Nucleus size from pulse data: the assumption of one critical size

Atomistic theory gives the nucleation time in an electrochemical metallisation cell as

t = t₀ exp[−(Nc + α)ze|η|/kT],   (1)

so the slope of ln t against |η| is −(Nc + α)ze/kT and counts the Nc atoms of the critical nucleus. Here η is the cathodic overpotential, α the transfer coefficient, ze the ion charge and kT the thermal energy. We take the switching time to equal t, and |η| to follow the pulse amplitude one for one. Equation (1) assumes that one cluster size controls the rate.

Where the assumption enters

Let adding the nth atom cost a free energy g(n) at η = 0, with g decreasing in n. A cluster then costs

G(n) = g(1) + … + g(n) − nze|η|, with G(0) = 0.

Single atoms attach at a size-independent rate a = ν exp(αze|η|/kT), with ν constant. Detailed balance fixes the detachment rate from size n as b(n) = a exp{[G(n) − G(n−1)]/kT}.

Take the cluster populations c(n) as stationary during the pulse, the number of empty sites c(0) as constant, and clusters reaching size M as removed by growth, so c(M) = 0. Every step carries the same net flux

J = a c(n) − b(n+1) c(n+1).

Multiply by exp[G(n)/kT]/a and sum from n = 0 to M − 1. The right side telescopes to c(0), giving the mean waiting time

t = 1/J = Σ τ(n), with τ(n) = exp[G(n)/kT]/[a c(0)].   (2)

Each τ(n) varies as exp[−(n + α)ze|η|/kT]. The largest has n = Nc within the window g(Nc+1) < ze|η| < g(Nc). Keeping that term alone gives (1).

The first correction

Define the apparent size read from the slope as Napp = −(kT/ze) d(ln t)/d|η| − α. Differentiating (2) gives

Napp = Σ n τ(n)/Σ τ(n),   (3)

a weighted mean of sizes. For 1 ≤ Nc ≤ M − 2, the two neighbouring terms, divided by τ(Nc), are

r₊ = exp{[g(Nc+1) − ze|η|]/kT},
r₋ = exp{[ze|η| − g(Nc)]/kT}.

Keeping them gives t = τ(Nc)(1 + r₊ + r₋) and

Napp = Nc + (r₊ − r₋)/(1 + r₊ + r₋).   (4)

To first order the shift is r₊ − r₋. Both ratios are below 1 inside the window, so the shift in (4) is less than half an atom. It vanishes at the window centre, where r₊ = r₋.

Size for Ag on W from GeS₂

Take Ag⁺ (z = 1) at 300 K. The following parameters are assumed, so the results belong to this model of the interface: α = 0.5, M = 5, c(0) = 10, ν = 1.0 × 10⁸ s⁻¹, and g(1) to g(4) = 0.50, 0.35, 0.20 and 0.10 eV. Then Nc = 2 between 200 and 350 mV, where (1) predicts a slope of −96.7 V⁻¹.

Overpotential magnitude (mV) | t from (2) (ns) | Napp from (4) | Napp from (3)
200 | 1.53 × 10⁶ | 2.50 | 2.51
240 | 1.95 × 10⁴ | 2.16 | 2.16
275 | 596 | 2.00 | 2.00
310 | 22.3 | 1.84 | 1.84
350 | 0.763 | 1.50 | 1.50

At these points, sizes beyond the two neighbours change Napp by at most 0.016 atom. At the centre, t exceeds the value from (1) by 11%. The slope is steeper than (1) by 21% at the lower edge and shallower by 20% at the upper edge. Pulses of about 22 ns thus return 1.84 atoms for a two-atom nucleus: a non-integer reading arises even when α is known.

The plot below shows Napp against |η| at 300 K with the assumed parameters: the full result (3) rounds off the integer steps of Nc that (1) predicts. Within the window from 200 to 350 mV it passes through 2 only near the centre, 275 mV, and is off by about half an atom at either edge. Equation (4), with Nc = 2 held fixed, follows it closely across this window and falls below it at lower overpotentials, where four-atom clusters begin to count.

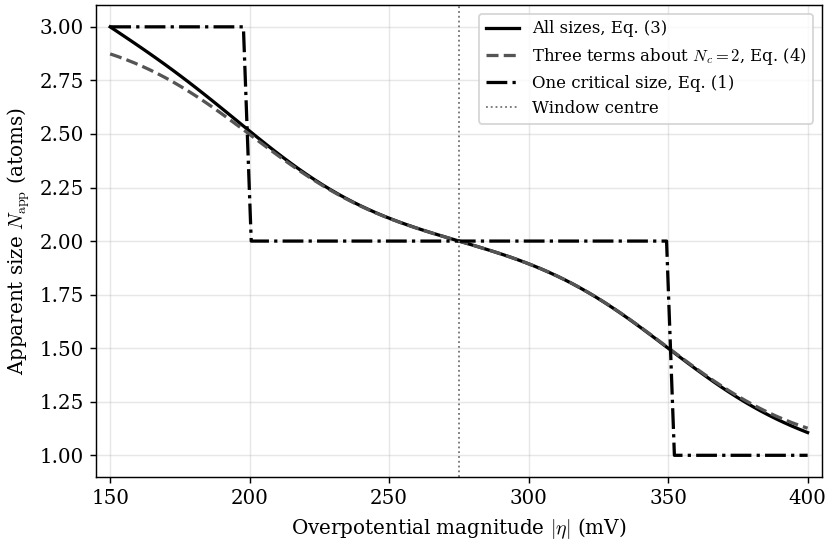

